Follow the single 3d electron of a neutral vanadium ion on a silicon site in silicon carbide. Its lowest orbital level is a doublet, which spin-orbit coupling splits into two Kramers pairs, $\Gamma_4$ and $\Gamma_{5,6}$. In a crystal-field model with round, unfitted parameters, the spin-orbit constant $\lambda$ can be turned up from zero, as it can't in a real ion. An upper doublet lies at $E_t$ and a singlet at $E_a$; the trigonal field mixes the two doublets with strength $W$.

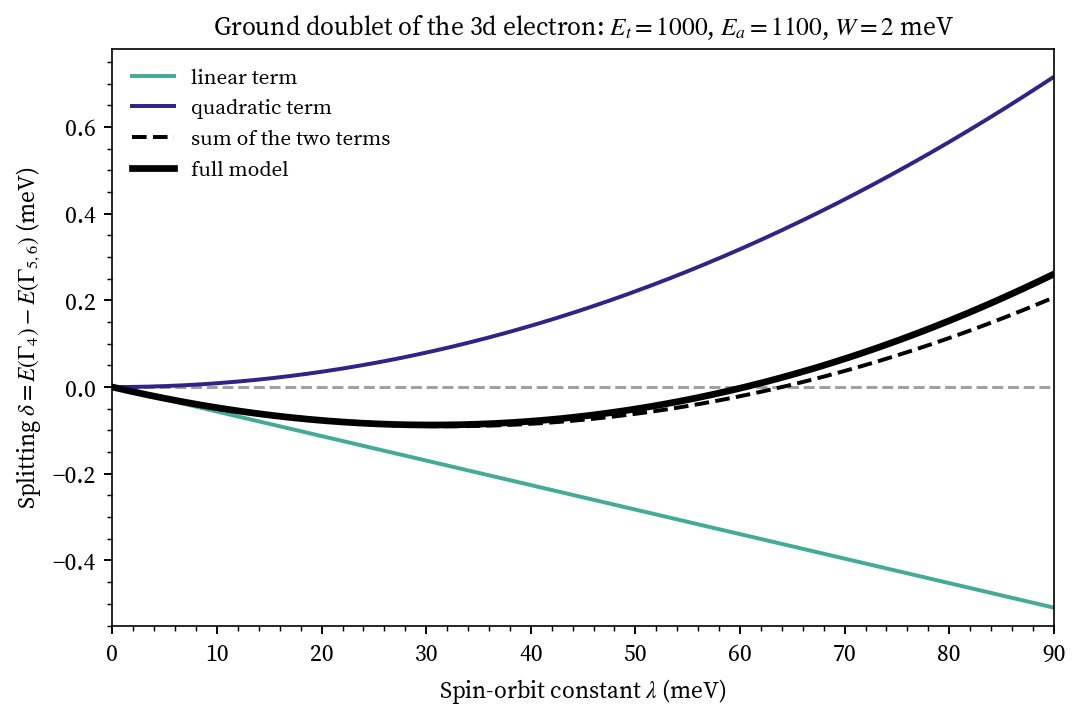

Turn up $\lambda$ until the thick black curve returns to zero, and stop there. Now hold $\lambda$, $E_t$ and $E_a$ fixed and reverse the mixing, from $W=+2$ to $W=-2$ meV. What is the electron's new splitting $\delta$, to the nearest 0.1 meV?

**A.** $-0.7$ meV  
**B.** $0.0$ meV  
**C.** $+0.3$ meV  
**D.** $+0.7$ meV

**Answer: D.**

At the stopping point, read the teal and dark blue curves. They have opposite signs and nearly equal sizes, each about a third of a meV. What matters is how each responds to $W$.

The teal term comes from the electron's orbital momentum along the threefold axis. Mixing creates it by shifting weight between $m=2$ and $m=-1$. Reversing a small $W$ shifts the weight the other way, so this term changes sign and keeps almost the same size.

The dark blue term comes from virtual spin flips. In $\Gamma_{5,6}$ the electron makes this excursion to the upper doublet; in $\Gamma_4$ it goes to the singlet, which is farther away and lowers the energy less. That difference in gaps hardly depends on the sign of $W$, so the term stays positive.

Two contributions that cancelled now add, giving about $+0.7$ meV with $\Gamma_{5,6}$ lower. The small offset between the thick and dashed curves, from higher orders in $\lambda$, doesn't change the rounded result.

**Why the others fail**

- **A** reverses the wrong term. It keeps the orbital contribution negative and flips the spin-flip contribution, whose sign is set by the order of the upper levels.
- **B** treats the degeneracy as if symmetry protected it. In a cubic field $\delta$ would vanish at every $\lambda$; here, beyond $\lambda=0$, the thick curve meets zero at just one point in the range drawn, through a cancellation that depends on the sign of $W$.
- **C** reverses the orbital term correctly but drops the spin-flip term, which is just as large at this $\lambda$.

These are electronic model splittings. The dynamic Jahn–Teller effect and strain are left out, so $\delta$ should not be read as a predicted line separation.